\section*{Onset width and hole lifetime of a two-dimensional band}

\subsection*{Statement}

The bottom of a two-dimensional parabolic band appears as a step in the tunnelling conductance $dI/dV$. The width of this step gives the lifetime $\tau$ of a hole in the band. Draw the tangent to the step at half its height and extend it to the levels before and after the step. In the limit of zero temperature the two intersections are separated by the energy
\begin{equation}
\Delta_0=\frac{\pi}{2}\,\Gamma=\frac{\pi\hbar}{2\tau},\qquad \Gamma=\frac{\hbar}{\tau}.
\label{eq:main}
\end{equation}
Here $\Gamma$ is the full width at half maximum of the Lorentzian line of a single band state.

\paragraph{Conventions.} Energies $E$ are measured from the Fermi level of the sample, $e>0$ is the elementary charge, and $V$ is the potential of the sample relative to the tip. On the sample's energy scale the tip's Fermi level therefore lies at $eV$. The lifetime $\tau$ refers to probability: a hole survives for a time $t$ with probability $e^{-t/\tau}$. The thermal energy is written $\theta=k_{\mathrm B}T$.

\paragraph{Premises.}
\begin{enumerate}
\item The band is $\varepsilon_k=E_0+\hbar^2k^2/2m^*$ with $m^*>0$, is twofold spin degenerate, and continues upwards without limit. The sample area $\mathcal A$ is large enough for sums over $\mathbf k$ to become integrals.
\item The band states are $\psi_{\mathbf k}=\mathcal A^{-1/2}e^{i\mathbf k\cdot\mathbf r}\varphi(z)$, with the same $\varphi(z)$ for every $\mathbf k$.
\item The amplitude of a hole decays as the square root of its survival probability, without further dephasing. The resulting line shape, with one value of $\tau$, is assigned to every state of the band, including those above the Fermi level.
\item The tip has a constant density of states, the tunnelling probability does not depend on energy or bias, and both electrodes have the temperature $T$. Other sample states add a constant background to $dI/dV$.
\end{enumerate}

\paragraph{Results.} Under premises 1 to 3 the local density of states at height $z$ is $|\varphi(z)|^2\,n(E)$, where the density per area and energy is
\begin{equation}
n(E)=D_0\left[\frac12+\frac1\pi\arctan\frac{2(E-E_0)}{\Gamma}\right],\qquad D_0=\frac{m^*}{\pi\hbar^2}.
\label{eq:ldos}
\end{equation}
The energy interval in which $n/D_0$ rises from $p$ to $1-p$, with $0<p<\frac12$, is
\begin{equation}
W_p=\Gamma\cot(\pi p).
\label{eq:wp}
\end{equation}
With premise 4 added, the tangent width of the conductance step at temperature $T>0$ is
\begin{equation}
\Delta_T=\frac{2\pi^2\theta}{\psi_1\!\left(\frac12+\frac{\Gamma}{4\pi\theta}\right)},\qquad \psi_1(x)=\sum_{n=0}^{\infty}\frac{1}{(n+x)^2}.
\label{eq:thermal}
\end{equation}
It obeys
\begin{equation}
\Delta_T>4\theta,\qquad \Delta_T>\frac{\pi}{2}\Gamma,\qquad \tau>\frac{\pi\hbar}{2\Delta_T}.
\label{eq:bounds}
\end{equation}
Each width $\Delta_T>4\theta$ belongs to one value of $\Gamma$, and hence to one lifetime.

\subsection*{Proof of the density of states}

\paragraph{Step 1: the line of one state.} By premise 3 the time correlation of the hole amplitude is $C_k(t)=e^{-i\varepsilon_kt/\hbar}e^{-|t|/2\tau}$, because the square of its magnitude must be $e^{-|t|/\tau}$. The spectral function is its Fourier transform,
\begin{equation}
A_k(E)=\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}e^{iEt/\hbar}\,C_k(t)\,dt .
\end{equation}
The odd part of the integrand cancels. With $s=t/\hbar$ and $\Gamma=\hbar/\tau$ the even part gives
\begin{equation}
A_k(E)=\frac1\pi\int_0^\infty\cos[(E-\varepsilon_k)s]\,e^{-\Gamma s/2}\,ds=L(E-\varepsilon_k),
\label{eq:fourier}
\end{equation}
\begin{equation}
L(x)=\frac1\pi\,\frac{\Gamma/2}{x^2+(\Gamma/2)^2}.
\label{eq:lorentz}
\end{equation}
The integral follows from $\int_0^\infty e^{-(a-ix)s}ds=1/(a-ix)$, whose real part is $a/(a^2+x^2)$, with $a=\Gamma/2$. The function $L$ has unit area and falls to half its maximum at $x=\pm\Gamma/2$. Its full width at half maximum is therefore $\Gamma=\hbar/\tau$.

\paragraph{Step 2: the number of states.} Periodic boundary conditions assign the area $(2\pi)^2/\mathcal A$ of the $\mathbf k$ plane to each wave vector. With two spin states, the number of states per sample area inside a circle of radius $k$ is
\begin{equation}
\frac{2\,\pi k^2}{(2\pi)^2}=\frac{k^2}{2\pi}=\frac{m^*(\varepsilon-E_0)}{\pi\hbar^2},
\end{equation}
where $k^2=2m^*(\varepsilon-E_0)/\hbar^2$ was inserted. Its derivative with respect to $\varepsilon$ is $D_0=m^*/\pi\hbar^2$ for $\varepsilon>E_0$. Below $E_0$ there are no band energies.

\paragraph{Step 3: the broadened step.} By premise 2 every state contributes the same factor $|\varphi(z)|^2/\mathcal A$ to the local density of states. The sum over states then becomes $|\varphi(z)|^2n(E)$ with
\begin{equation}
n(E)=D_0\int_{E_0}^{\infty}L(E-\varepsilon)\,d\varepsilon .
\end{equation}
Substitute $u=2(\varepsilon-E)/\Gamma$, so that $d\varepsilon=(\Gamma/2)\,du$ and the lower limit becomes $-2(E-E_0)/\Gamma$:
\begin{equation}
n(E)=\frac{D_0}{\pi}\int_{-2(E-E_0)/\Gamma}^{\infty}\frac{du}{1+u^2}
=\frac{D_0}{\pi}\left[\frac\pi2+\arctan\frac{2(E-E_0)}{\Gamma}\right].
\end{equation}
This is Eq.~\eqref{eq:ldos}.

\subsection*{Proof of the zero-temperature widths}

\paragraph{Step 4: the tangent.} The function $n(E)$ tends to $0$ far below $E_0$ and to $D_0$ far above it, and it equals $D_0/2$ at $E_0$. Its derivative is $n'(E)=D_0L(E-E_0)$, which is largest at $E_0$. The half-height point is thus also the steepest point, with slope
\begin{equation}
n'(E_0)=\frac{2D_0}{\pi\Gamma}.
\end{equation}
The tangent there is
\begin{equation}
n_{\mathrm t}(E)=D_0\left[\frac12+\frac{2(E-E_0)}{\pi\Gamma}\right].
\end{equation}
It reaches $0$ at $E_0-\pi\Gamma/4$ and $D_0$ at $E_0+\pi\Gamma/4$. The distance between these energies is $\pi\Gamma/2$, which is Eq.~\eqref{eq:main} for a probe that reads $n(E)$ directly. Step 8 shows that the conductance has this width in the limit $T\to0$.

In terms of the half width at half maximum $\eta=\Gamma/2$ the same result reads $\Delta_0=\pi\eta$ and $\tau=\hbar/2\eta$. The factor in front of the linewidth thus depends on which width is meant, while the relation $\Delta_0=\pi\hbar/2\tau$ does not.

\paragraph{Step 5: widths between fixed levels.} Setting $n/D_0=1-p$ in Eq.~\eqref{eq:ldos} gives
\begin{equation}
\frac{2(E-E_0)}{\Gamma}=\tan\left(\frac\pi2-\pi p\right)=\cot(\pi p).
\end{equation}
The level $p$ lies at the mirror-image energy below $E_0$, because the arctangent is odd. The separation of the two energies is $\Gamma\cot(\pi p)$, which proves Eq.~\eqref{eq:wp}. For $p=\frac14$ it equals $\Gamma$ itself. For $p=\frac1{10}$ it equals 3.08 $\Gamma$, which is larger than the tangent width of 1.57 $\Gamma$. At the two intersections of the tangent the curve itself stands at the fractions 0.180 and 0.820 of the step height. The intersections therefore do not mark the ends of the rise.

\subsection*{Proof of the thermal width}

\paragraph{Step 6: from current to conductance.} Let $f(x)=1/(e^{x/\theta}+1)$. By premise 4 the band's contribution to the current is
\begin{equation}
I(V)=K\int_{-\infty}^{\infty}n(E)\,[f(E-eV)-f(E)]\,dE,\qquad K>0 .
\end{equation}
The bias appears in the first Fermi function alone. Since $n$ is bounded and $f'$ decays exponentially, differentiation under the integral is allowed:
\begin{equation}
\frac{dI}{dV}=eK\int_{-\infty}^{\infty}n(E)\,h(E-eV)\,dE,
\end{equation}
\begin{equation}
h(x)=-f'(x)=\frac{1}{4\theta\cosh^2(x/2\theta)} .
\end{equation}
The kernel $h$ is even and has unit area. Put $y=eV-E_0$ and divide by the step height $eKD_0$:
\begin{equation}
g(y)=\int_{-\infty}^{\infty}\left[\frac12+\frac1\pi\arctan\frac{2(y+x)}{\Gamma}\right]h(x)\,dx .
\end{equation}
The bracket lies between $0$ and $1$, so the limits $y\to\mp\infty$ can be taken inside the integral and give $g\to0$ and $g\to1$. At $y=0$ the arctangent is odd in $x$ and its integral vanishes, so $g(0)=\frac12$. Temperature therefore moves neither the two levels nor the half-height point. A constant background shifts both levels and the tangent together, and leaves the distance between the intersections unchanged.

\paragraph{Step 7: the slope.} The slope of the step is $g'(y)=\int L(y+x)h(x)\,dx$. Insert the integral form of $L$ from Eq.~\eqref{eq:fourier} and exchange the order of integration, which is allowed because the integrand is absolutely integrable. Since $h$ is even, the term with $\sin(xs)$ drops out:
\begin{equation}
g'(y)=\frac1\pi\int_0^\infty\cos(ys)\,e^{-\Gamma s/2}\,H(s)\,ds,
\label{eq:slope}
\end{equation}
\begin{equation}
H(s)=\int_{-\infty}^{\infty}e^{isx}h(x)\,dx .
\end{equation}
To find $H(s)$ for $s>0$, integrate $e^{isz}h(z)$ around the rectangle with the real axis as its lower side and the line $\operatorname{Im}z=2\pi\theta$ as its upper side. The vertical sides contribute nothing when they are moved to infinity, because $h$ decays exponentially there. On the upper side $h$ repeats its values and the exponential gains the factor $e^{-2\pi\theta s}$. The single pole inside is at $z_0=i\pi\theta$. With $w=z-z_0$,
\begin{equation}
f=\frac{1}{1-e^{w/\theta}}=-\frac{\theta}{w}+\frac12+\dots,\qquad h=-\frac{\theta}{w^2}+\text{regular terms}.
\end{equation}
Multiplying by $e^{isz}=e^{-\pi\theta s}(1+isw+\dots)$ gives the residue $-is\theta\,e^{-\pi\theta s}$. The residue theorem then yields
\begin{equation}
H(s)\left(1-e^{-2\pi\theta s}\right)=2\pi\theta s\,e^{-\pi\theta s},
\qquad H(s)=\frac{\pi\theta s}{\sinh(\pi\theta s)} .
\end{equation}
Because $H$ is positive and $\cos(ys)\le1$, Eq.~\eqref{eq:slope} gives $g'(y)\le g'(0)$. The half-height point remains the steepest point at every $T>0$.

The tangent at $y=0$ climbs from $0$ to $1$ over the energy $1/g'(0)$, so $\Delta_T=1/g'(0)$. With $v=\pi\theta s$ and $q=\Gamma/2\pi\theta$,
\begin{equation}
\frac{1}{\Delta_T}=\frac{1}{\pi^2\theta}\int_0^\infty\frac{v\,e^{-qv}}{\sinh v}\,dv .
\label{eq:vint}
\end{equation}
Expand $1/\sinh v=2\sum_{n\ge0}e^{-(2n+1)v}$. All terms are positive, so they may be integrated one by one:
\begin{equation}
\frac{1}{\Delta_T}=\frac{2}{\pi^2\theta}\sum_{n=0}^\infty\frac{1}{(2n+1+q)^2}
=\frac{1}{2\pi^2\theta}\,\psi_1\!\left(\frac12+\frac q2\right).
\end{equation}
Since $q/2=\Gamma/4\pi\theta$, this is Eq.~\eqref{eq:thermal}.

\paragraph{Step 8: limits, bounds and inversion.} For $v>0$ one has $\sinh v>v$. Replacing $v/\sinh v$ by $1$ in Eq.~\eqref{eq:vint} enlarges the integral to $1/q$, so
\begin{equation}
\frac1{\Delta_T}<\frac{1}{\pi^2\theta q}=\frac{2}{\pi\Gamma}.
\end{equation}
This is the second inequality of Eq.~\eqref{eq:bounds}, and $\Gamma=\hbar/\tau$ turns it into the third. Replacing $e^{-qv}$ by $1$ also enlarges the integral, to $2\sum_{n\ge0}(2n+1)^{-2}=\pi^2/4$. This gives $1/\Delta_T<1/4\theta$, the first inequality.

A bound from the other side follows from $v/\sinh v\ge1-v^2/6$. To prove it, multiply the series of $\sinh v$ by $1-v^2/6$. The coefficient of $v^{2n+1}$ for $n\ge1$ is
\begin{equation}
\frac{1}{(2n+1)!}\left[1-\frac{2n(2n+1)}{6}\right]\le0 ,
\end{equation}
so the product does not exceed its first term $v$. Inserting the bound in Eq.~\eqref{eq:vint} gives $1/q-1/3q^3$ as a lower limit of the integral. For $\Gamma>2\pi\theta/\sqrt3$ the result is
\begin{equation}
\frac{\pi\Gamma}{2}<\Delta_T\le\frac{\pi\Gamma}{2}\left[1-\frac{4\pi^2\theta^2}{3\Gamma^2}\right]^{-1}.
\label{eq:sandwich}
\end{equation}
As $T\to0$ at fixed $\Gamma$, both sides approach $\pi\Gamma/2$. This completes the proof of Eq.~\eqref{eq:main} for the conductance.

At fixed $T$ the integral in Eq.~\eqref{eq:vint} decreases continuously and strictly as $\Gamma$ grows. It starts from $\pi^2/4$ at $\Gamma\to0$ and tends to $0$ as $\Gamma\to\infty$. Hence $\Delta_T$ rises strictly from $4\theta$ without limit, and every reading above $4\theta$ fixes one $\Gamma$. With $x=\Gamma/\theta$ this value is the root of
\begin{equation}
\psi_1\!\left(\frac12+\frac{x}{4\pi}\right)=\frac{2\pi^2\theta}{\Delta_T},
\qquad \tau=\frac{\hbar}{x\,\theta}.
\label{eq:invert}
\end{equation}
Neither $m^*$ nor $E_0$ enters this equation, and the factors $|\varphi(z)|^2$ and $K$ have cancelled as well. The lifetime follows from the width and the temperature.

The tangent width rises from the thermal limit $4\theta$ and approaches the zero-temperature line $\pi\Gamma/2$ from above as the linewidth grows. The figure shows $\Delta_T$ against $\Gamma$, both in units of $\theta$, so that the same curve holds at every temperature $T>0$.

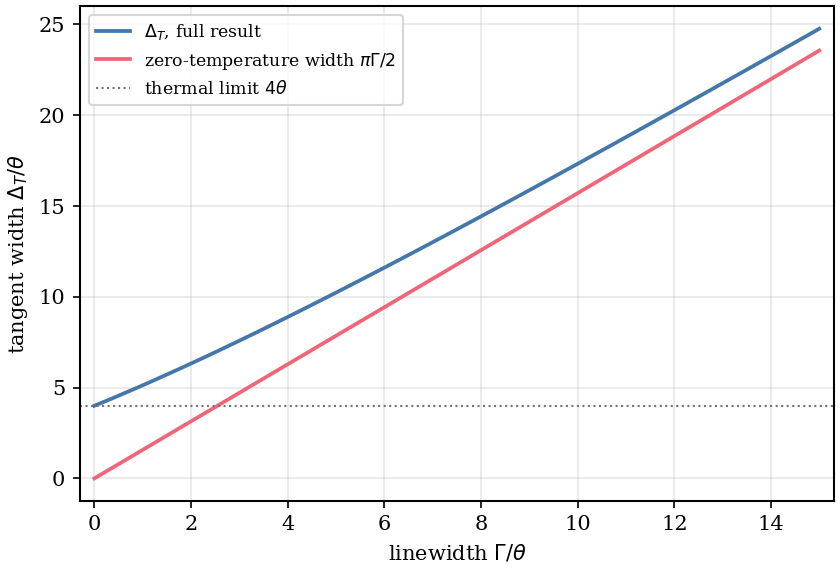

\subsection*{Illustration: interface state of an NaCl bilayer on Cu(111)}

Consider a model of an interface state between an NaCl bilayer and Cu(111) that satisfies premises 1 to 4. Its effective mass is assumed to be 0.4 $m_e$, and its band bottom is assumed to lie 200 meV below the Fermi level. In this exercise the tangent width is read as $\Delta_T=$ 35 meV at $T=$ 20 K.

\paragraph{Position and height.} The half-height point lies at $V=E_0/e=$ −200 mV. The tangent meets the lower level at -217.5 mV and the upper level at -182.5 mV. Both biases are negative, so electrons leave the sample across the onset and holes remain in the band. The assumed mass gives the plateau $D_0=$ 1.67 eV$^{-1}$\,nm$^{-2}$.

\paragraph{Lower bound on the lifetime.} The zero-temperature relation applied to the reading gives $2\Delta_T/\pi=$ 22.3 meV. By Eq.~\eqref{eq:bounds} this is an upper bound on $\Gamma$, and the corresponding lower bound on the lifetime is 29.5 fs.

\paragraph{Lifetime with the thermal width included.} The thermal energy is $\theta=$ 1.72 meV, and $4\theta=$ 6.89 meV is smaller than the reading. Equation~\eqref{eq:invert} therefore has one root, $x=$ 12.0. It gives
\[
\Gamma=x\theta=\text{20.7 meV},\qquad \tau=\frac{\hbar}{\Gamma}=\text{31.8 fs}.
\]
For this $\Gamma$, Eq.~\eqref{eq:sandwich} confines the tangent width to the range from 32.5 meV to 35.8 meV, which contains the reading. The hole lifetime in the model is thus 31.8 fs, longer than the zero-temperature estimate by 7.5 per cent.